Dear colleague,

The virial relation $E_D=-2E_V$ between a skyrmion's Dzyaloshinskii–Moriya (DMI) and potential energies assumes a magnetisation uniform through the film thickness. With your Cu₂OSeO₃ film in mind, I drop that assumption in a model with bulk-type DMI.

**Model.** Take an infinite film, $|z|\le t/2$, with free surfaces, unit magnetisation $\mathbf m$ and total energy density

$$w=A|\nabla\mathbf m|^2+D\,\mathbf m\cdot\nabla\times\mathbf m+V(m_z).$$

Here $A,D>0$, and $V$ is anisotropy plus Zeeman energy, measured from $\mathbf m=\mathbf e_z$. Put $q=\frac{1}{2}D/A$. The skyrmion is static and axisymmetric, with cylindrical components $\mathbf m=(-\sin\theta\sin\eta,\ \sin\theta\cos\eta,\ \cos\theta)$; $\theta$ equals $\pi$ on the axis and decays exponentially far away. I assume $V>Aq^2\sin^2\theta$ at $\theta\ne0$. With subscripts $r,z$ denoting derivatives of the angles, and up to a radial divergence that integrates to zero,

$$w=A\left[\theta_r^2+\theta_z^2+\sin^2\theta\left(r^{-2}+\eta_r^2+\eta_z^2\right)\right]+D\sin^2\theta\,(2\theta_r\cos\eta-\eta_z)+V.$$

**Where the assumption enters.** Split the exchange energy $E_A$ and the DMI energy $E_D$ into terms with $z$ derivatives ($\perp$) and the rest ($\parallel$). Stretching the texture radially by $\lambda$ gives

$$E(\lambda)=E_A^\parallel+\lambda E_D^\parallel+\lambda^2\left(E_V+E_A^\perp+E_D^\perp\right).$$

Stationarity at $\lambda=1$ yields

$$\Delta\equiv E_D+2E_V=-2E_A^\perp-E_D^\perp=-2\int A\left[\theta_z^2+\sin^2\theta\,\eta_z(\eta_z-q)\right]d^3r.\tag{1}$$

A texture constrained to be uniform in $z$ has $\Delta=0$, the virial relation; at $D=0$ this would demand $E_V=0$, excluding a skyrmion. But the free-surface conditions are $\theta_z=0$ and $\eta_z=q$, so our skyrmion twists.

**First correction.** Varying $\eta$ gives

$$\partial_z\left[\sin^2\theta\,(\eta_z-q)\right]+\frac1r\partial_r\left(r\sin^2\theta\,\eta_r\right)=-2q\sin^2\theta\,\theta_r\sin\eta.\tag{2}$$

Expand in $t$, taken small against $1/q$ and the profile's radial scale, with $\theta$ even and $\eta$ odd in $z$. At lowest order $\theta=\theta_0(r)$ and $\eta=qz$, for which (1) still vanishes. The $z$-dependent sources are $O(t)$ for $\eta$ and $O(t^2)$ for $\theta$, so $\eta-qz$ and $\theta_z$ are both $O(t^3)$. Equation (2) reduces to $\eta_{zz}=-2q^2z\,\theta_0'$, and the surface conditions give

$$\eta_z-q=q^2\theta_0'\left(t^2/4-z^2\right).$$

The bracket integrates across the film to $t^3/6$. To leading order $E_D^\parallel=2Dt\int\sin^2\theta_0\,\theta_0'\,d^2r$, so (1) becomes

$$\boxed{E_D+2E_V=-\frac{(qt)^2}{12}\,E_D^\parallel+O(t^5).}$$

The coefficient is independent of the profile. At lowest order,

$$E_D^\perp=-2E_A^\perp=-2Aq^2t\int\sin^2\theta_0\,d^2r,$$

and stationarity gives $E_D^\parallel=-2t\int(V-Aq^2\sin^2\theta_0)\,d^2r$. Both parts are negative. To leading order, therefore, $|E_D|$ falls short of $2E_V$, with $0<\Delta/|E_D|<(qt)^2/12$.

**Size.** Assume $A$ = 4 × 10⁻¹³ J/m, $D$ = 8 × 10⁻⁵ J/m², a saturation magnetisation $M_s$ = 10⁵ A/m and no anisotropy, so that $V=M_sB(1-\cos\theta)$ in a normal field $B$. The resulting numbers belong to this model, not to Cu₂OSeO₃. The condition $V>Aq^2\sin^2\theta$ holds for $B$ above $2Aq^2/M_s$ = 0.080 T; take $B$ = 0.12 T. With $1/q$ = 10 nm, the leading correction is 0.33% of $|E_D^\parallel|$ at a thickness of 2 nm and 2.1% at 5 nm. As a fraction of $|E_D|$ it is smaller still.

When you test the relation on a reconstructed texture, include the twist energy $E_D^\perp$. Omitting it leaves the mismatch $E_D^\parallel+2E_V=2Aq^2t\int\sin^2\theta_0\,d^2r$ at lowest order. This is linear in $t$, like $E_V$ itself, so thinning the film does not remove the relative error.

The thickness $t$ is varied in the figure, which shows both mismatches at leading order as fractions of $|E_D^\parallel|$, for $1/q$ = 10 nm and $B$ = 0.12 T. With the twist energy included, the mismatch is $(qt)^2/12$ for any profile and vanishes as the film thins. Without it, the mismatch depends on the profile but not on $t$: for the trial shape $\theta_0=\pi e^{-r/R}$, with $R$ fixed by stationarity, it stays at 71%.

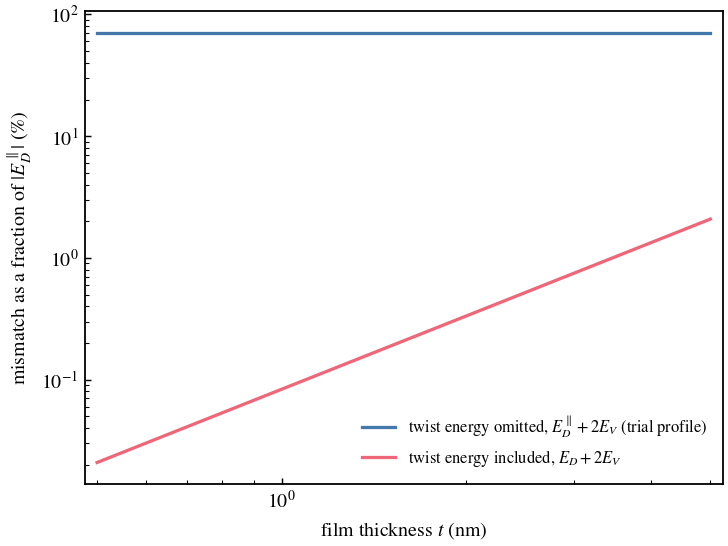

